Channel delay and the start-up of a cross-coupled LC oscillator

The start-up condition g_m R_p > 2 of a cross-coupled LC oscillator assumes that the channel of each transistor follows its gate voltage without delay. In weak inversion the channel charge moves by diffusion. To leading order, the resulting delay raises the required transconductance by a fraction proportional to the square of the frequency and to the fourth power of the channel length.

1. Where the assumption enters

Two identical n-channel transistors share a source node, and their bodies are at signal ground. Transistor 1 has its drain on node 1 and its gate on node 2; transistor 2 is connected the opposite way. Between the nodes lies the tank, an inductance L, a capacitance C and a resistance R_p in parallel. All three are differential values, independent of frequency, and the bias current arrives through a centre tap of the inductor. Small signals vary as exp(st), j is the imaginary unit, and terminal currents are positive into the transistor. The angular frequency at which oscillation sets in is ω₀, and the quality factor Q of the tank is defined by R_p = Qω₀L.

In the differential mode the nodes carry +v/2 and −v/2, and by symmetry the common source carries no signal. We take the transistors to be saturated, with no effect of the drain voltage on the channel, and give the gate, body and contacts no series resistance. A gate signal v_g then draws a drain current y_m v_g and a gate current y_g v_g. Node 1 feeds the drain of transistor 1, whose gate is at −v/2, and the gate of transistor 2, which is at +v/2. The pair therefore has the differential admittance

Y_pair = (y_g − y_m)/2,   (1)

and the natural frequencies of the circuit are the roots of

Y(s) = 1/R_p + sC + 1/(sL) + Y_pair(s) = 0.   (2)

The assumption enters when y_m and y_g are specified. A channel without delay has y_m = g_m, the static transconductance, and its gate is a pure capacitance, which we count in C. The pair then contributes −g_m/2, a resistance of −2/g_m, and (2) becomes

Cs² + (1/R_p − g_m/2)s + 1/L = 0.   (3)

The product of the two roots is positive, so they lie in the right half-plane when their sum is positive:

g_m R_p > 2.   (4)

At equality the roots are ±jω₀ with ω₀² = 1/(LC). The assumption has been used twice: the drain current was taken to be in phase with the gate voltage, and the gate was taken to absorb no power.

2. The channel in weak inversion

Let the channel have width W and run from the source at x = 0 to the drain at x = ℓ. Let N(x,t) be the magnitude of its electron charge per unit length. The electrons form a nondegenerate sheet of constant mobility μ, so the Einstein relation gives the diffusion constant D = μU_T, where U_T = k_B T/q is the thermal voltage and q the elementary charge.

We use gradual-channel electrostatics with constant oxide and depletion capacitances per unit area, C_ox and C_d, and define the slope factor n = 1 + C_d/C_ox. The surface potential ψ and the gate charge per unit length ρ_G are measured from their values for an empty channel at the bias voltage. Charge balance reads ρ_G = C_ox W(v_g − ψ) = C_d Wψ + N, which gives

ψ = v_g/n − N/(nC_ox W),
ρ_G = (1 − 1/n)C_ox W v_g + N/n.   (5)

A fraction 1/n of the channel charge is thus imaged on the gate. The flow of electron charge toward the drain, counted by magnitude, is the sum of diffusion and drift:

J = −D ∂N/∂x + μN ∂ψ/∂x = −D[1 + N/(nC_ox W U_T)] ∂N/∂x.   (6)

If N₀ is the steady value of N at the source, the ratio of drift to diffusion there is ε = N₀/(nC_ox W U_T). By weak inversion we mean the limit of small ε, in which we keep the terminal currents to first order in N₀. The drift term is of second order and drops out, whereas the term N/n in the gate charge is of first order and stays.

At the source we take the electrons to be in equilibrium with the contact, so that N is proportional to exp(ψ/U_T). The part of this exponent that depends on N is of order ε and drops out as well. At the saturated drain we set N = 0. The continuity equation then gives

∂N/∂t = D ∂²N/∂x²,   N(0,t) = N₀ exp[v_g/(nU_T)],   N(ℓ,t) = 0.   (7)

The steady solution is N = N₀(1 − x/ℓ). The drain current is J at x = ℓ, so the bias current and the static transconductance are

I_D = DN₀/ℓ,   g_m = I_D/(nU_T).   (8)

For a small signal, (7) becomes s δN = D ∂²δN/∂x², with δN = N₀v_g/(nU_T) at the source and δN = 0 at the drain. Its solution is

δN = [N₀v_g/(nU_T)] sinh[θ(1 − x/ℓ)]/sinh θ,   θ² = sτ,   τ = ℓ²/D.   (9)

The diffusion time τ is the one time scale of the channel. The drain signal current is −D ∂δN/∂x at x = ℓ. The gate current is s times the integral of the signal part of ρ_G along the channel, and the integral of the hyperbolic ratio in (9) is (ℓ/θ) tanh(θ/2). With (8), these give

y_m = g_m θ/sinh θ,
y_g = sC_gb + (g_m/n) θ tanh(θ/2),   (10)

where C_gb = (1 − 1/n)C_ox Wℓ is the gate-to-body capacitance. Both expressions are even in θ, so the choice of square root does not matter. For τ → 0 they reduce to y_m = g_m and y_g = sC_gb, the premises of (4).

3. The threshold with delay

We count C_gb/2 in C and write the rest of (1) as (g_m/2)H, with

H(sτ) = (θ/n) tanh(θ/2) − θ/sinh θ.   (11)

For g_m = 0 the roots of (2) lie in the left half-plane. At large |s| in the right half-plane, H grows as |s|^(1/2), more slowly than sC, so no root can enter from infinity as g_m is raised. A growing solution must therefore appear through a root crossing the imaginary axis. On that axis put s = jω and u = ωτ, and define real functions F and B by

H(ju) = −F(u) + jB(u).

F is the negative conductance of the pair in units of g_m/2, and B is its susceptance in the same units. We choose C so that the crossing occurs at the prescribed ω₀, and write u₀ = ω₀τ. The real and imaginary parts of (2) give

g_m R_p = 2/F(u₀),   (12)

C = 1/(ω₀²L) − g_m B(u₀)/(2ω₀).   (13)

Suppose that F falls from 1 to a zero at u_c > u₀ and stays negative beyond it, and that B rises from 0 over the range up to u_c; these properties are checked below for the example. Then no crossing occurs at a smaller g_m. Such a crossing would need a larger F and hence a lower frequency, where the total susceptance ωC − 1/(ωL) + g_m B/2 would be negative instead of zero.

To find the direction of the crossing, differentiate (2) with respect to g_m at fixed C. With primes denoting d/du, the derivative dY/ds at the crossing is X + jZ, where

X = C + 1/(ω₀²L) + g_m τB′/2,   Z = g_m τF′/2.

It follows that

Re(ds/dg_m) = (FX − BZ)/[2(X² + Z²)].   (14)

Here F, B and X are positive and Z is negative. The root moves into the right half-plane as g_m passes the value (12), which is therefore the start-up threshold.

4. The first correction

The two functions in (11) have the expansions

θ/sinh θ = 1 − θ²/6 + 7θ⁴/360 − …,
θ tanh(θ/2) = θ²/2 − θ⁴/24 + ….

Their nearest pole is at θ² = −π², so the series converge for u < π². Setting θ² = ju and θ⁴ = −u² gives

B = au + O(u³),   a = 1/6 + 1/(2n),
F = 1 − bu² + O(u⁴),   b = 7/360 + 1/(24n).   (15)

The term of first order in the delay is a susceptance. It acts as a capacitance a g_m τ/2 across the tank, which (13) compensates by a smaller C. At threshold it is, to leading order, a fraction au₀/Q of the total capacitance 1/(ω₀²L).

The conductance changes at second order. Inserting (15) in (12) gives the corrected start-up condition

g_m R_p > 2[1 + b(ω₀τ)² + O((ω₀τ)⁴)],
b(ω₀τ)² = [7/360 + 1/(24n)] ω₀²ℓ⁴/(μU_T)².   (16)

The two parts of b correspond to the two uses of the assumption. The part 7/360 is the loss of in-phase drain current. The part 1/(24n) comes from the gate: the channel charge lags the gate voltage, so y_g acquires a positive real part g_m u²/(24n). The gate part is the larger of the two for n < 15/7. The relative correction contains neither Q nor L nor W, so a better tank lowers the required current but leaves this fraction unchanged.

The sign of the correction holds to all orders. The partial-fraction expansions, with k running over the positive integers, are

θ/sinh θ = 1 + 2 Σ (−1)^k θ²/(θ² + k²π²),
θ tanh(θ/2) = 4 Σ θ²/[θ² + (2k − 1)²π²].

At θ² = ju the real part of θ²/(θ² + k²π²) is t_k = u²/(u² + k⁴π⁴), which is positive and decreases with k. Grouping odd and even terms gives

F = 1 − Σ [(2 + 4/n) t_(2k−1) − 2t_(2k)] < 1 − (4/n)t₁ < 1   (17)

for every u > 0. By (12), condition (4) therefore remains necessary at any frequency, and the true threshold lies above it.

To measure the terms omitted from (16), put θ = (1 + j)w with w = √(u/2) in (11) and separate real and imaginary parts:

F = w(sinh w cos w + cosh w sin w)/(sinh²w + sin²w) − (w/n)(sinh w − sin w)/(cosh w + cos w),

B = w(cosh w sin w − sinh w cos w)/(sinh²w + sin²w) + (w/n)(sinh w + sin w)/(cosh w + cos w).   (18)

5. Size of the correction at 2.4 GHz

Take ω₀/2π = 2.4 GHz and T = 300 K. The oscillator is a model with assumed parameters: L = 5 nH, Q = 10, n = 1.3, μ = 300 cm²/(V s) and ℓ = 200 nm. The numbers that follow belong to this model.

For this n, evaluation of (18) shows that F falls steadily up to u = 7, passing through zero at u_c = 4.93, and that B rises up to u_c. For u ≥ 7 the bound in (17) keeps F negative. The properties supposed in section 3 therefore hold for u₀ < u_c.

The tank has R_p = 754 Ω. Without delay, (4) requires g_m > 2.65 mS. With U_T = 25.9 mV, (8) turns this into a bias current of 89.1 µA per transistor.

The diffusion constant is D = 7.76 cm²/s, so τ = 51.6 ps and u₀ = 0.778. With a = 0.551, the first-order capacitance is 4.29% of the total of 880 fF. With b = 0.0515, the first correction (16) raises the threshold by 3.11%, and the gate conductance supplies 62% of that rise. The full expressions (12) and (18) give a rise of 3.19%, so the higher orders add 0.079 percentage points. The threshold becomes g_m R_p = 2.064, which means g_m = 2.74 mS and I_D = 92.0 µA.

The capacitance C of (13) must be large enough to include C_gb/2. From (8) and the definition of ε we have C_ox Wℓ = g_m τ/ε. The capacitance left for the tuning capacitor and other lossless parts is then

C_rest = C − (1 − 1/n) g_m τ/(2ε).   (19)

We choose the width so that ε takes the assumed value 0.1 at threshold. The table gives the results for five assumed channel lengths, with the other parameters unchanged; the currents are the threshold values from (8) and (12).

ℓ (nm) | u₀ | bu₀² (%) | 1/F − 1 (%) | I_D (µA) | C_rest (fF)
100 | 0.194 | 0.195 | 0.195 | 89.3 | 831
150 | 0.437 | 0.986 | 0.993 | 90.0 | 768
200 | 0.778 | 3.11 | 3.19 | 92.0 | 678
250 | 1.22 | 7.60 | 8.10 | 96.4 | 550
300 | 1.75 | 15.8 | 18.0 | 105 | 363

C_rest is positive in every row, so each of these oscillators can be tuned to 2.4 GHz. In every row the first correction lies below the full one, and the gap widens with length.

By (16), the first correction stays below a chosen fraction δ when

ℓ < (D/ω₀)^(1/2) (δ/b)^(1/4).   (20)

For δ = 1% this length is 151 nm. At the other extreme, u₀ reaches u_c at ℓ = (u_c D/ω₀)^(1/2) = 504 nm. From that length on F(u₀) is not positive, so the model pair offers no negative conductance at 2.4 GHz for any bias current within weak inversion.

The step from the full threshold (12) to the first correction (16) is tested in the figure, which shows the rise above $g_m R_p = 2$ against channel length at 2.4 GHz, with n = 1.3, μ = 300 cm²/(V s) and T = 300 K. On logarithmic axes the first correction is a straight line of slope 4, which reaches δ = 1% at 151 nm. The full result follows this line for short channels, then climbs above it and diverges as ℓ approaches 504 nm.

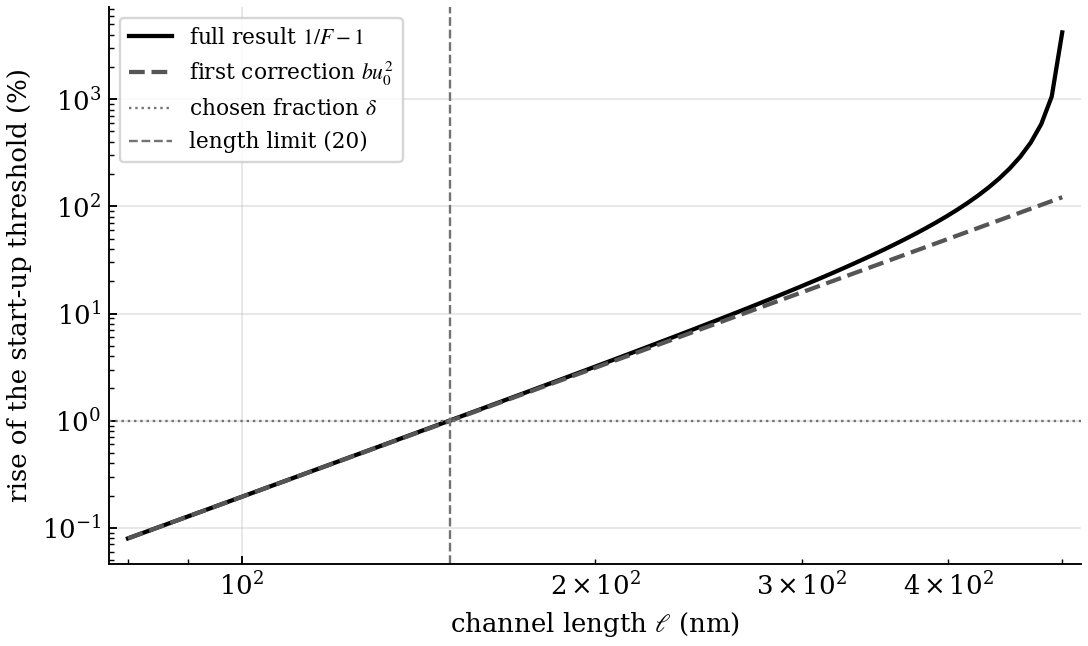

These results hold for small differential signals, a frequency-independent parallel tank, and identical saturated transistors with constant mobility, gradual-channel electrostatics and no series resistance, to leading order in ε.